# Image-hump field for evaporation of an atom

## Statement

A surface atom leaves a planar conductor as an $n$-fold positive ion. The barrier against this escape vanishes at the field

$$F_n=\frac{4\pi\varepsilon_0}{n^3e^3}\,Q_n^2,\qquad Q_n=L+\sum_{j=1}^{n}I_j-nW .$$

Here $L$ is the sublimation energy per atom, $I_j$ the $j$-th ionisation energy of the free atom and $W$ the work function, all as energies in joules. The elementary charge $e$ is positive, and $F$ is the magnitude of the outward-pointing field.

The premises are:

- The field outside the conductor is uniform and does not penetrate it.
- The ion feels the classical image force, and its distance $x$ is measured from the image plane.
- Polarisation energies are neglected, so the energy of the bound atom does not depend on $F$.
- The ion passes over the barrier without tunnelling, and $Q_n>0$.

A small change $\Delta Q_n$ changes the field by the fraction

$$\frac{\Delta F_n}{F_n}\approx\frac{2\,\Delta Q_n}{Q_n},\qquad \Delta Q_n=\Delta L-n\,\Delta W$$

at fixed ionisation energies.

## Proof

Take the bound neutral atom as the zero of energy. Subliming it costs $L$, and ionising it costs $\sum I_j$. Returning the $n$ electrons to the Fermi level of the conductor releases $nW$. Without a field, the distant ion at rest therefore has energy $Q_n$.

At distance $x$ the image charge lies $2x$ away and attracts the ion with the force $n^2e^2/(16\pi\varepsilon_0x^2)$. Integrated from $x$ to infinity, this gives an energy reduction of $n^2e^2/(16\pi\varepsilon_0x)$. The applied field lowers the energy by a further $neFx$:

$$U(x)=Q_n-neFx-\frac{n^2e^2}{16\pi\varepsilon_0x}.$$

Setting $U'(x)=0$ gives the position of the hump,

$$x_n=\sqrt{\frac{ne}{16\pi\varepsilon_0F}} .$$

Since $U''(x)<0$ for $x>0$, this is a maximum. The two position-dependent terms are equal there, so

$$U(x_n)=Q_n-\sqrt{\frac{n^3e^3F}{4\pi\varepsilon_0}} .$$

The barrier vanishes when the hump reaches the energy of the bound atom, $U(x_n)=0$. Solving for $F$ gives the stated $F_n$. Because $F_n\propto Q_n^2$ at fixed $n$, the first-order response follows by differentiation. ∎

## Question of response

A nickel atom in a nickel silicide specimen is represented by a model based on elemental nickel. The work function is 5.02 eV (polycrystalline fcc Ni, compiled value, Tran 2019). The assumed parameters are $L=$ 4.4 eV, $I_1=$ 7.6 eV and $I_2=$ 18.2 eV.

One parameter is changed at a time by $\delta=$ 0.3 eV:

1. $L$ is raised.
2. $W$ is raised.
3. $W$ is lowered.

How do $F_1$ and $F_2$ respond, and which of these two charge states has the lower hump field?

### Answer by reasoning

The model has $Q_1=$ 6.98 eV and $Q_2=$ 20.2 eV.

**Raising $L$** makes the atom harder to remove, so both fields rise. Both $Q_n$ gain the same $\delta$, which is a larger fraction of the smaller $Q_1$. The first-order estimates are 8.6 % for $F_1$ and 3.0 % for $F_2$.

**Raising $W$** releases more energy when the electrons return, so both fields fall. Now $Q_2$ loses $2\delta$ and $Q_1$ loses $\delta$. The estimated falls are 8.6 % for $F_1$ and 6.0 % for $F_2$.

**Lowering $W$** reverses these signs.

The order of the fields follows from the ratio $Q_2/Q_1$: $F_1<F_2$ holds when $Q_2>2\sqrt2\,Q_1$. The unchanged model satisfies this condition. Setting $Q_2=2\sqrt2\,Q_1$ after a rise $d_L$ of $L$, or after a fall $d_W$ of $W$, gives

$$d_L=\frac{Q_2-2\sqrt2\,Q_1}{2\sqrt2-1},\qquad d_W=\frac{Q_2-2\sqrt2\,Q_1}{2\sqrt2-2}.$$

These thresholds are 0.228 eV and 0.504 eV. The change $\delta$ lies between them, so raising $L$ reverses the order and lowering $W$ does not. Raising $W$ increases $Q_2/Q_1$, because this ratio exceeds 2, and so preserves the order.

The thresholds $d_L$ and $d_W$ are the crossings of the hump fields, plotted here against the size $d$ of a rise of $L$ from 4.4 eV or a fall of $W$ from 5.02 eV, one at a time, with $I_1=$ 7.6 eV and $I_2=$ 18.2 eV fixed. Both changes give the same curve for $F_1$, but $F_2$ climbs faster when $W$ is lowered, so $F_1$ overtakes it only at a larger $d$. At $\delta=$ 0.3 eV, $F_1$ is already above the $F_2$ for raised $L$ but still below the $F_2$ for lowered $W$.

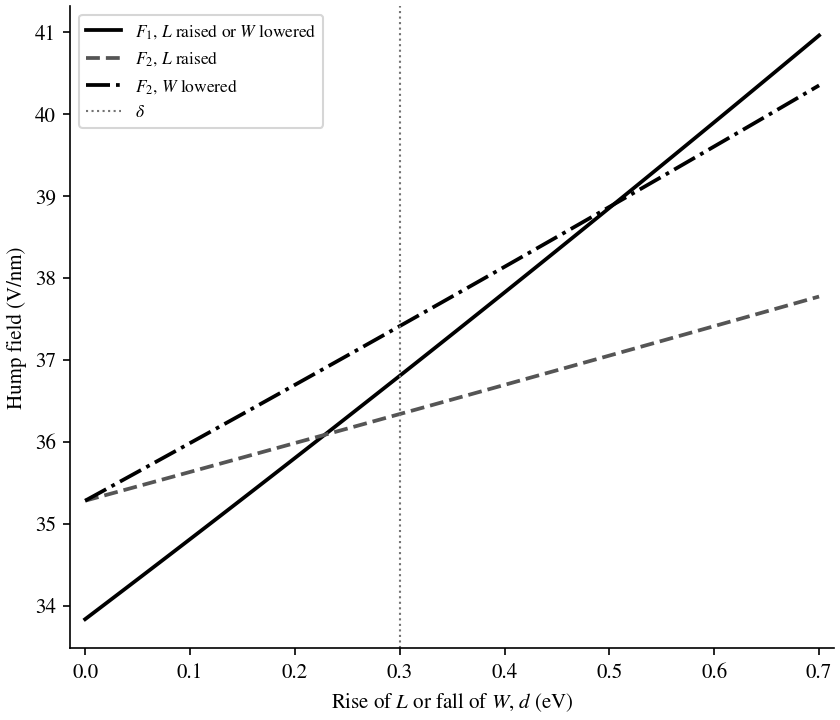

### Answer by calculation

Inserting the changed parameters into the full formula gives these fields and changes, in V/nm:

| Case | $F_1$ | $F_2$ | $\Delta F_1$ | $\Delta F_2$ | Lower field |
|---|---:|---:|---:|---:|:---:|
| Unchanged | 33.8 | 35.3 | 0 | 0 | $n=1$ |
| $L+\delta$ | 36.8 | 36.3 | 2.97 | 1.06 | $n=2$ |
| $W+\delta$ | 31.0 | 33.2 | −2.85 | −2.07 | $n=1$ |
| $W-\delta$ | 36.8 | 37.4 | 2.97 | 2.13 | $n=1$ |

The first and third changes give the same $F_1$, since each adds $\delta$ to $Q_1$. They differ in $Q_2$, which gains $\delta$ in the first case and $2\delta$ in the third. This difference decides which charge state has the lower field. The fields and thresholds belong to the model with its assumed energies.